# An excited atom beside a ground-state atom: a monotonic and an oscillating potential

### 1. On what is being computed

Atoms A and B are held a distance $R$ apart, with no overlap of their charge clouds. Units are Gaussian, Fourier components vary as $e^{-i\omega t}$, and $\mathbf n$ is the unit vector from A to B. In the electric-dipole approximation the multipolar Hamiltonian is

$$H=H_A+H_B+H_F-\mathbf d_A\cdot\mathbf E(\mathbf r_A)-\mathbf d_B\cdot\mathbf E(\mathbf r_B),$$

where $\mathbf E$ is the transverse displacement field, equal to the electric field outside the atoms. The premises are these.

- The uncoupled state is a product of the field vacuum, an isotropic ground state of B, and an equal mixture of the sublevels of one excited level of A. Neither atom has a mean dipole moment.
- A has one downward dipole transition, of frequency $\omega_0$. Its squared dipole matrix element, summed over lower and averaged over upper sublevels, is $|d|^2$.
- The interaction is calculated to order $d_A^2d_B^2$, and $\omega_0$ coincides with no discrete line of B.
- The coupling is switched on slowly compared with $R/c$, $1/\omega_0$ and the inverse detunings from the lines of B. The stationary force is evaluated at times short compared with the lifetime of A.

The force on atom $X$ is the mean of $-\nabla_XH$, and by axial symmetry it lies along $\mathbf n$. Define the outward components $f_B=\mathbf n\cdot\mathbf F_B$ and $f_A=-\mathbf n\cdot\mathbf F_A$, so that a positive value means repulsion for either atom. Then

$$f_X=\tfrac12\sum_i\big\langle\{d_{X,i},\,\partial E_i(\mathbf r_X)\}\big\rangle, \tag{1}$$

where $\partial$ is the derivative for moving $X$ away from its partner. The symmetric ordering is allowed because atomic and field operators commute at equal times. Equation (1) defines two forces, and their equality is not among the premises.

### 2. On the field that connects the atoms

A dipole $\mathbf p$ of frequency $\omega=ck$ produces the retarded field $G\mathbf p$, with $G=(k^2+\nabla\nabla)\,e^{ikR}/R$. This matrix is symmetric and even in the separation vector, so it serves for both directions of travel. It is diagonal in a frame with one axis along $\mathbf n$, with one longitudinal and two transverse entries:

$$G_\parallel=\frac{2(1-ikR)\,e^{ikR}}{R^3},\qquad G_\perp=\frac{(k^2R^2+ikR-1)\,e^{ikR}}{R^3}. \tag{2}$$

Write $G'=\partial G/\partial R$ at fixed $\omega$. The matrices $G$, $G'$ and their conjugates are diagonal in the same frame and therefore commute.

The function $\sin(kR)/R$ is $k$ times the average of a plane wave over its directions $\mathbf u$. Applying $k^2+\nabla\nabla$ to that average gives

$$\operatorname{Im}G=\frac{k^3}{4\pi}\int d\Omega\,(1-\mathbf{uu})\,e^{-ikR\,\mathbf u\cdot\mathbf n}. \tag{3}$$

### 3. On what the word "excited" changes

Let $\hbar\omega_\nu$ be the energy of level $\nu$ of a free atom, measured from the occupied level, and $|d_\nu|^2$ the corresponding squared matrix element. Sums over $\nu$ include the continuum, and a level degenerate with the occupied one is counted as the limit $\omega_\nu\to0^+$. Isotropy gives

$$\langle d_i(t)d_j(0)\rangle=\tfrac13\delta_{ij}\sum_\nu|d_\nu|^2e^{-i\omega_\nu t}.$$

The commutator part of this function determines the polarizability through Kubo's formula:

$$\alpha(\omega)=\frac{2}{3\hbar}\sum_\nu\frac{\omega_\nu|d_\nu|^2}{\omega_\nu^2-(\omega+i0)^2}. \tag{4}$$

The symmetrized part is written $\delta_{ij}\int_0^\infty S(\omega)\cos\omega t\,d\omega$, which defines the spectrum $S$. For $\omega>0$,

$$S=\tfrac13\sum_\nu|d_\nu|^2\delta(\omega-|\omega_\nu|),\qquad \frac\hbar\pi\operatorname{Im}\alpha=\tfrac13\sum_\nu\operatorname{sgn}(\omega_\nu)\,|d_\nu|^2\delta(\omega-|\omega_\nu|).$$

An upward transition enters both sums with the same sign, and a downward transition enters them with opposite signs. Hence

$$S_B=\frac\hbar\pi\operatorname{Im}\alpha_B,\qquad S_A=\frac\hbar\pi\operatorname{Im}\alpha_A+\frac23|d|^2\,\delta(\omega-\omega_0). \tag{5}$$

For the vacuum field, each mode in a volume $V$ contributes $2\pi\hbar\omega/V$, and the sum over polarizations gives $1-\mathbf{uu}$. With the mode density $Vk^2dk\,d\Omega/(2\pi)^3$ and Eq. (3), the spectrum of the correlation between $\mathbf r_A$ and $\mathbf r_B$ is $(\hbar/\pi)\operatorname{Im}G$.

Each source of fluctuations thus has the spectrum $\hbar/\pi$ times the imaginary part of its response, apart from one excess line in $S_A$. That line is the spectrum of a classical random dipole $\mathbf p\,e^{-i\omega_0t}+\text{c.c.}$ with $\langle p_ip_j^*\rangle=|d|^2\delta_{ij}/3$.

### 4. On why linear equations suffice at fourth order

A term of order $d_A^2d_B^2$ in the perturbation series of Eq. (1) contains two dipole operators of each atom. Its average in the product state factorizes into a two-point function of A, one of B, and a vacuum average of field operators. The atoms therefore enter through $\alpha$ and $S$, and may be replaced by linear systems with the same $\alpha$ and $S$. Their Heisenberg equations are

$$\mathbf d_X=\mathbf d_X^0+\alpha_X\mathbf E(\mathbf r_X),\qquad \mathbf E(\mathbf r)=\mathbf E^0(\mathbf r)+\sum_YG(\mathbf r-\mathbf r_Y)\,\mathbf d_Y,$$

where the superscript $0$ marks the free, mutually uncorrelated operators. An atom's own field is even about its position and exerts no force on it. Its effect on the atom's dipole carries two further powers of that dipole and lies beyond the order kept.

Each $\alpha_X$ or $S_X$ counts as two powers of $d_X$. Iterating the equations gives four correlated pairs of the required order for the force on A:

| Source | Dipole of A | Field derivative at A |
|---|---|---|
| atom A | $\mathbf d_A^0$ | $G'\alpha_BG\,\mathbf d_A^0$ |
| atom B | $\alpha_AG\,\mathbf d_B^0$ | $G'\mathbf d_B^0$ |
| vacuum | $\alpha_A\mathbf E^0(\mathbf r_A)$ | $G'\alpha_B\mathbf E^0(\mathbf r_B)$ |
| vacuum | $\alpha_AG\alpha_B\mathbf E^0(\mathbf r_B)$ | $\partial\mathbf E^0(\mathbf r_A)$ |

Two quantities that respond with factors $v$ and $w$ to sources of real spectrum $S$ have the symmetrized equal-time correlation $\int_0^\infty S\operatorname{Re}(vw^*)\,d\omega$. Applied row by row, this rule gives

$$f_A=\int_0^\infty d\omega\,\operatorname{Re}\operatorname{Tr}\Big[S_A\alpha_BGG'+S_B\alpha_AGG'^*+\frac\hbar\pi\alpha_A^*\alpha_BG'\operatorname{Im}G+\frac\hbar\pi\alpha_A\alpha_BG\operatorname{Im}G'\Big]. \tag{6}$$

The force $f_B$ follows by exchanging the labels A and B.

### 5. On the part that the two atoms share

Set the excess line of Eq. (5) aside for the moment. For four complex numbers, pass from their product to its conjugate by conjugating one factor at a time. Add the four differences, divide by $2i$ and take the real part:

$$\begin{aligned}\operatorname{Im}(z_1z_2z_3z_4)={}&\operatorname{Im}z_1\operatorname{Re}(z_2z_3z_4)+\operatorname{Im}z_2\operatorname{Re}(z_1^*z_3z_4)\\&+\operatorname{Im}z_3\operatorname{Re}(z_1z_2z_4^*)+\operatorname{Im}z_4\operatorname{Re}(z_1z_2z_3).\end{aligned}$$

Take $z_1=\alpha_A$, $z_3=\alpha_B$, and for $z_2$ and $z_4$ corresponding entries of $G$ and $G'$. The right side then reproduces the four terms of Eq. (6), whose sum is

$$\frac\hbar\pi\operatorname{Im}\int_0^\infty d\omega\,\alpha_A\alpha_B\operatorname{Tr}(GG')=-\frac{\partial U_{\rm nr}}{\partial R},\qquad U_{\rm nr}=-\frac{\hbar}{2\pi}\operatorname{Im}\int_0^\infty d\omega\,\alpha_A\alpha_B\operatorname{Tr}G^2 .$$

Frequency integrals are defined with a factor $e^{-\eta\omega}$, $\eta\to0^+$. The functions $\alpha_A$, $\alpha_B$ and $G$ are analytic in the upper half plane and real on the imaginary axis, and $e^{2i\omega R/c}$ suppresses the large arc. Rotating the path to $\omega=i\xi$ and using Eq. (2) gives, with $x=\xi R/c$,

$$U_{\rm nr}=-\frac{\hbar}{\pi R^6}\int_0^\infty d\xi\,\alpha_A(i\xi)\,\alpha_B(i\xi)\,e^{-2x}\,(3+6x+5x^2+2x^3+x^4). \tag{7}$$

This nonresonant potential is symmetric in A and B. It produces equal and opposite forces.

### 6. On the step at which the two forces separate

Now restore the excess line. In $f_A$ it enters through the first term of Eq. (6). In $f_B$, after the exchange of labels, it enters through the second. The resonant forces are therefore

$$f_A^{\rm res}=\frac23|d|^2\operatorname{Re}\big[\alpha_B\operatorname{Tr}(GG')\big],\qquad f_B^{\rm res}=\frac23|d|^2\operatorname{Re}\big[\alpha_B\operatorname{Tr}(GG'^*)\big], \tag{8}$$

with all factors taken at $\omega_0$. Put $k_0=\omega_0/c$ and $y=k_0R$.

The two expressions differ by one complex conjugation. Atom A meets its own field after a round trip, so the two propagation phases add to $e^{2iy}$. At B, the induced dipole and the field gradient have each acquired the same one-way phase $e^{iy}$, which cancels in their correlation.

Write $\alpha_B(\omega_0)=\alpha_r+i\alpha_i$, and add the premise $\alpha_i=0$: B does not absorb at $\omega_0$. Comment 11 lifts this premise. Since $2GG'=\partial_RG^2$ and $2\operatorname{Re}(GG'^*)=\partial_R(GG^*)$, each force is a derivative, $f_X^{\rm res}=-\partial U_X/\partial R$, with

$$U_A=-\frac{|d|^2\alpha_r}{3}\operatorname{Re}\operatorname{Tr}G^2,\qquad U_B=-\frac{|d|^2\alpha_r}{3}\operatorname{Tr}(GG^*). \tag{9}$$

The random dipole of comment 3 produces at B the mean square field $\langle E^2\rangle=\frac23|d|^2\operatorname{Tr}(GG^*)$. Thus $U_B$ is the Stark energy $-\frac12\alpha_r\langle E^2\rangle$ of B in that field.

### 7. On the two polynomials

Equation (2) gives the traces:

$$R^6\operatorname{Tr}(GG^*)=4(1+y^2)+2\big[(y^2-1)^2+y^2\big]=2(3+y^2+y^4),$$

$$R^6\operatorname{Tr}G^2=e^{2iy}\big[4(1-iy)^2+2(y^2+iy-1)^2\big]=2e^{2iy}(3-6iy-5y^2+2iy^3+y^4).$$

Inserting them in Eq. (9) yields the result:

$$\boxed{U_B=-\frac{2|d|^2\alpha_r}{3R^6}\,(3+y^2+y^4)} \tag{10}$$

$$\boxed{U_A=-\frac{2|d|^2\alpha_r}{3R^6}\operatorname{Re}\big[e^{2iy}(3-6iy-5y^2+2iy^3+y^4)\big]} \tag{11}$$

The real part in Eq. (11) equals $(3-5y^2+y^4)\cos2y+(6y-2y^3)\sin2y$. With the energy scale $U_0=\frac23|d|^2\alpha_rk_0^6$, differentiation gives

$$\begin{aligned}f_B^{\rm res}&=-\frac{2U_0k_0}{y^7}\,(9+2y^2+y^4),\\ f_A^{\rm res}&=-\frac{2U_0k_0}{y^7}\big[(9-16y^2+3y^4)\cos2y+(18y-8y^3+y^5)\sin2y\big].\end{aligned} \tag{12}$$

The polynomial in the first line is positive, so $U_B$ is monotonic: attractive for $\alpha_r>0$ and repulsive for $\alpha_r<0$. For $y\gg1$ the leading terms are $-2U_0k_0/y^3$ for B and $-2U_0k_0\sin(2y)/y^2$ for A. The force on A keeps changing sign, and its envelope falls more slowly by one power of $R$, because the derivative can act on the phase.

The monotonic potential $U_B$ is compared with the oscillating potential $U_A$ in the figure, where Eqs. (10) and (11) are divided by $U_0$, which carries the sign of $\alpha_r$, and multiplied by $y^2$ to remove their common decay at large distance. The two curves run close together for $y<1$ and then separate. That of B tends to $-1$ without changing sign, while that of A approaches $-\cos2y$ and passes through zero about once in every quarter wavelength of $R$.

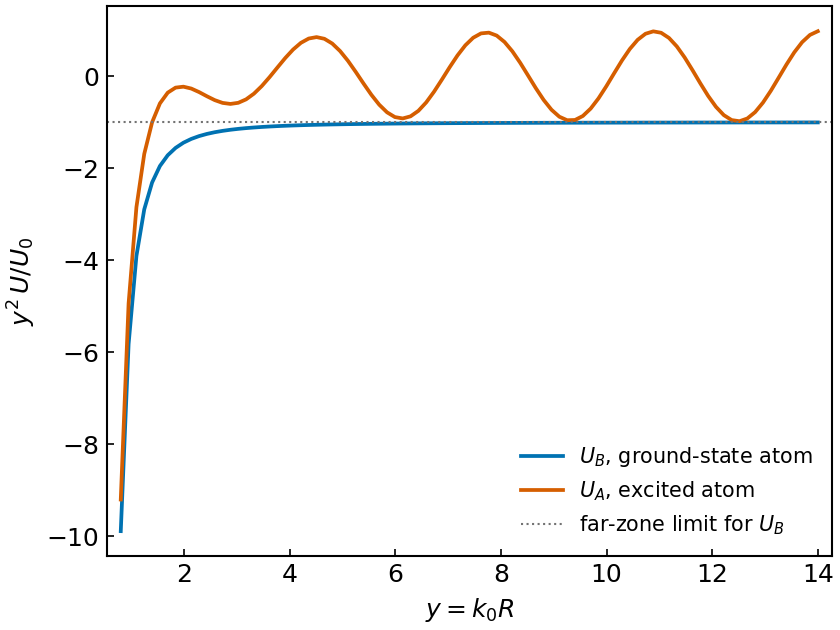

### 8. On the names "level shift" and "pole term"

So far $U_A$ is the potential of a force. Its meaning as a level shift follows from second-order perturbation theory in $\mathbf d_A$, with the field and B treated as one system in its ground state.

The presence of B adds $G\alpha_BG$ to the field response at A. Call its trace $\Phi(\omega)=\alpha_B\operatorname{Tr}G^2$. By the zero-temperature fluctuation-dissipation theorem, B adds $(\hbar/\pi)\operatorname{Im}\Phi$ to the trace of the field spectrum there. An intermediate state with A in level $\nu$ and one excitation of frequency $\omega$ lies $\hbar(\omega+\omega_\nu)$ above the initial state. The $R$-dependent shift, averaged over the sublevels of A, is therefore the principal value

$$\delta E_A=-\frac{1}{3\pi}\sum_\nu|d_\nu|^2\;\mathrm P\!\int_0^\infty\frac{\operatorname{Im}\Phi(\omega)}{\omega+\omega_\nu}\,d\omega .$$

For an upward transition the path can be rotated directly. For the downward transition there is a pole at $\omega=\omega_0$. A path passing above it can be rotated, and it differs from the principal value by $-i\pi\Phi(\omega_0)$. Taking imaginary parts,

$$\mathrm P\!\int_0^\infty\frac{\operatorname{Im}\Phi}{\omega+\omega_\nu}\,d\omega=\int_0^\infty\frac{\omega_\nu\,\Phi(i\xi)}{\omega_\nu^2+\xi^2}\,d\xi+\begin{cases}0,&\omega_\nu>0,\\ \pi\operatorname{Re}\Phi(\omega_0),&\omega_\nu=-\omega_0.\end{cases}$$

By Eq. (4), the integrals over $\xi$ add up to $U_{\rm nr}$. Hence

$$\delta E_A=U_{\rm nr}-\frac{|d|^2}{3}\operatorname{Re}\Phi(\omega_0)=U_{\rm nr}+U_A. \tag{13}$$

The oscillating potential is the contribution of the pole to the level shift of A.

### 9. On why the relative difference vanishes at short range

For any complex number, $|z|^2-\operatorname{Re}z^2=2(\operatorname{Im}z)^2$. Applied to Eq. (9), this gives

$$U_B-U_A=-U_0\,T(y),\qquad T=\frac{\operatorname{Tr}(\operatorname{Im}G)^2}{k_0^6}=\frac{4(\sin y-y\cos y)^2+2\big[(y^2-1)\sin y+y\cos y\big]^2}{y^6}. \tag{14}$$

The expansion is $T=\frac43-\frac49y^2+\dots$ The difference stays finite as $y\to0$, while both potentials grow as $-2|d|^2\alpha_r/R^6$.

This limit checks the coefficient. Give B a single line $\omega_B$ with squared matrix element $|d_B|^2$, and let $R$ be much less than $c/\omega_0$ and $c/\omega_B$. In Eq. (7) the factor depending on $x$ becomes $3$, and the downward transition of A contributes $+2|d|^2|d_B|^2/[3\hbar(\omega_B+\omega_0)R^6]$. Adding the pole term, with $\alpha_r$ from Eq. (4), gives

$$\frac{2|d|^2|d_B|^2}{3\hbar R^6}\left[\frac{1}{\omega_B+\omega_0}-\frac{2\omega_B}{\omega_B^2-\omega_0^2}\right]=-\frac{2|d|^2|d_B|^2}{3\hbar(\omega_B-\omega_0)R^6}.$$

This is the second-order energy of the electrostatic dipole coupling. Its mean square matrix element is $2|d|^2|d_B|^2/3R^6$, and the state with A de-excited and B excited lies $\hbar(\omega_B-\omega_0)$ above the initial one.

### 10. On where the missing momentum goes

The nonresonant forces cancel in the sum over both atoms. By Eq. (8) and $G'^*-G'=-2i\operatorname{Im}G'$, the net force along $\mathbf n$ is

$$F_{\rm net}=f_B^{\rm res}-f_A^{\rm res}=\frac43|d|^2\operatorname{Im}\big[\alpha_B\operatorname{Tr}(G\operatorname{Im}G')\big]. \tag{15}$$

The momentum of the radiation can be computed independently. The random dipole $\mathbf p$ at A induces the dipole $\mathbf q=\alpha_BG\mathbf p$ at B. For amplitudes defined as in comment 3, the dipole radiation formula gives the power per solid angle

$$\frac{dW}{d\Omega}=\frac{ck_0^4}{2\pi}\Big\langle\big|(1-\mathbf{uu})\big(\mathbf p+\mathbf q\,e^{-iy\,\mathbf u\cdot\mathbf n}\big)\big|^2\Big\rangle .$$

The term in $\mathbf p$ alone integrates to $\frac43ck_0^4|d|^2=\hbar\omega_0\Gamma$, where $\Gamma=4k_0^3|d|^2/3\hbar$ is the spontaneous emission rate. This radiation is therefore the photon emitted by A.

The momentum radiated per unit time along $\mathbf n$ is $\dot P=c^{-1}\int(\mathbf u\cdot\mathbf n)\,dW$. The two squared terms are even in $\mathbf u$ and drop out, which leaves the interference term. Differentiating Eq. (3) with respect to $R$ supplies the required integral:

$$\int d\Omega\,(\mathbf u\cdot\mathbf n)(1-\mathbf{uu})\,e^{-iy\,\mathbf u\cdot\mathbf n}=\frac{4\pi i}{k_0^4}\operatorname{Im}G'.$$

It follows that

$$\dot P=4\operatorname{Re}\big\langle i\,\mathbf p^*\cdot(\operatorname{Im}G')\,\alpha_BG\,\mathbf p\big\rangle=-\frac43|d|^2\operatorname{Im}\big[\alpha_B\operatorname{Tr}(G\operatorname{Im}G')\big]=-F_{\rm net}. \tag{16}$$

The momentum of atoms and field together is conserved. The direct and scattered waves interfere to make the emission lopsided, and the pair takes the recoil. For real $\alpha_B(\omega_0)$, Eq. (14) gives $F_{\rm net}=U_0k_0\,dT/dy$, so the mean momentum per emitted photon along $\mathbf n$ is

$$\frac{\dot P}{\Gamma}=-\frac12\,\hbar k_0\,\alpha_rk_0^3\,\frac{dT}{dy}. \tag{17}$$

### 11. On a partner that absorbs

If $\omega_0$ lies in a continuum of B, then $\alpha_i>0$. Equations (8), (15) and (16) and the first equality in Eq. (13) were derived for complex $\alpha_B$ and still hold. The shift of A gains the term $+\frac13|d|^2\alpha_i\operatorname{Im}\operatorname{Tr}G^2$, which again contains $e^{2iy}$.

The force on B gains $\frac23|d|^2\alpha_i\operatorname{Im}\operatorname{Tr}(G^*G')$. In units of $k_0/R^6$, the longitudinal entry contributes $4y^2$ to $\operatorname{Im}\operatorname{Tr}(G^*G')$ and the two transverse entries contribute $2y^4-4y^2$. The added force is thus

$$f_B^{\rm abs}=\frac{4|d|^2\alpha_ik_0^5}{3R^2}=\frac{\sigma}{4\pi R^2}\,\hbar k_0\Gamma,\qquad \sigma=4\pi k_0\alpha_i. \tag{18}$$

This is the radiation pressure on an absorber of cross-section $\sigma$. It is repulsive and does not oscillate.

### 12. On the sizes for H(2p) near Li(2s)

Take for A nonrelativistic hydrogen with a fixed nucleus, in an equal mixture of the 2p states. With $a_0$ the Bohr radius, the transition to 1s has $\hbar\omega_0=3e^2/8a_0$, or 10.2 eV, and $1/k_0$ is 19.3 nm. In units of $a_0$ the radial functions are

$$R_{1s}=2e^{-r},\qquad R_{2s}=\frac{(2-r)\,e^{-r/2}}{2\sqrt2},\qquad R_{2p}=\frac{r\,e^{-r/2}}{2\sqrt6}.$$

For a transition from p to s the angular factor is $\frac13$, so

$$|d|^2=\frac{e^2a_0^2}{3}\left(\int_0^\infty R_{1s}R_{2p}\,r^3dr\right)^2=\frac{2^{15}}{3^{10}}\,e^2a_0^2 .$$

The emission rate $\Gamma$ is then 6.27 × 10⁸ s⁻¹.

Represent Li(2s) by a model atom with one line, of assumed energy $\hbar\omega_B$ = 2 eV and assumed oscillator strength $f_{\rm osc}$ = 0.75. The numbers below belong to this model of lithium. With $f_{\rm osc}=2m_e\omega_B|d_B|^2/3\hbar e^2$, Eq. (4) becomes

$$\alpha_B(\omega)=\frac{f_{\rm osc}\,e^2}{m_e(\omega_B^2-\omega^2)}.$$

The static value is 139 $a_0^3$. At $\omega_0$ the model atom is driven above its resonance, and $\alpha_r$ = −5.55 $a_0^3$ is negative. The scale $U_0/h$ is −5.67 Hz. Equations (10) to (12) give the following resonant terms.

| $y$ | $R$ (nm) | $U_B/h$ (Hz) | $U_A/h$ (Hz) | $f_B^{\rm res}$ (N) | $f_A^{\rm res}$ (N) |
|---|---|---|---|---|---|
| 1 | 19.3 | 28.3 | 23.0 | 4.66 × 10⁻²⁴ | 4.53 × 10⁻²⁴ |
| 2 | 38.7 | 2.04 | 0.326 | 1.00 × 10⁻²⁵ | 4.70 × 10⁻²⁷ |
| 4 | 77.4 | 0.381 | −0.178 | 7.04 × 10⁻²⁷ | 1.19 × 10⁻²⁶ |
| 5 | 96.7 | 0.237 | −0.110 | 3.40 × 10⁻²⁷ | −1.22 × 10⁻²⁶ |
| 8 | 155 | 0.0900 | −0.0722 | 7.84 × 10⁻²⁸ | −3.54 × 10⁻²⁷ |
| 10 | 193 | 0.0573 | 0.0119 | 3.97 × 10⁻²⁸ | 3.72 × 10⁻²⁷ |

At the largest distance $\Gamma R/c$ is 4.0 × 10⁻⁷, so the time window of comment 1 exists.

The total potential of each atom also contains $U_{\rm nr}$. One part of it comes from the degenerate 2s level of hydrogen, for which the radial functions give $|d_\nu|^2=9e^2a_0^2$. The limit $\omega_\nu\to0^+$ in Eq. (7) turns this part into $-9e^2a_0^2\,\alpha_B(0)/R^6$. By Eq. (10), $U_B$ exceeds it in magnitude beyond 95.0 nm.

If the model atom is also given an ionization continuum, with an assumed cross-section of 1 × 10⁻¹⁸ cm² at $\omega_0$ and with $\alpha_r$ held fixed, then $\alpha_i$ = 1.04 $a_0^3$. The pressure of Eq. (18) exceeds the tabulated force on B beyond 110 nm.

For the model without absorption, the resonant force repels B at every distance, whereas the resonant force on A reverses, for example at 39.4 nm. At $y=5$ the resonant force on A points towards B and the resonant force on B points away from A, so both resonant forces point along $\mathbf n$. Their sum is 1.56 × 10⁻²⁶ N, and by Eq. (17) it is balanced by a mean photon momentum along $\mathbf n$ of −4.56 × 10⁻⁹ $\hbar k_0$.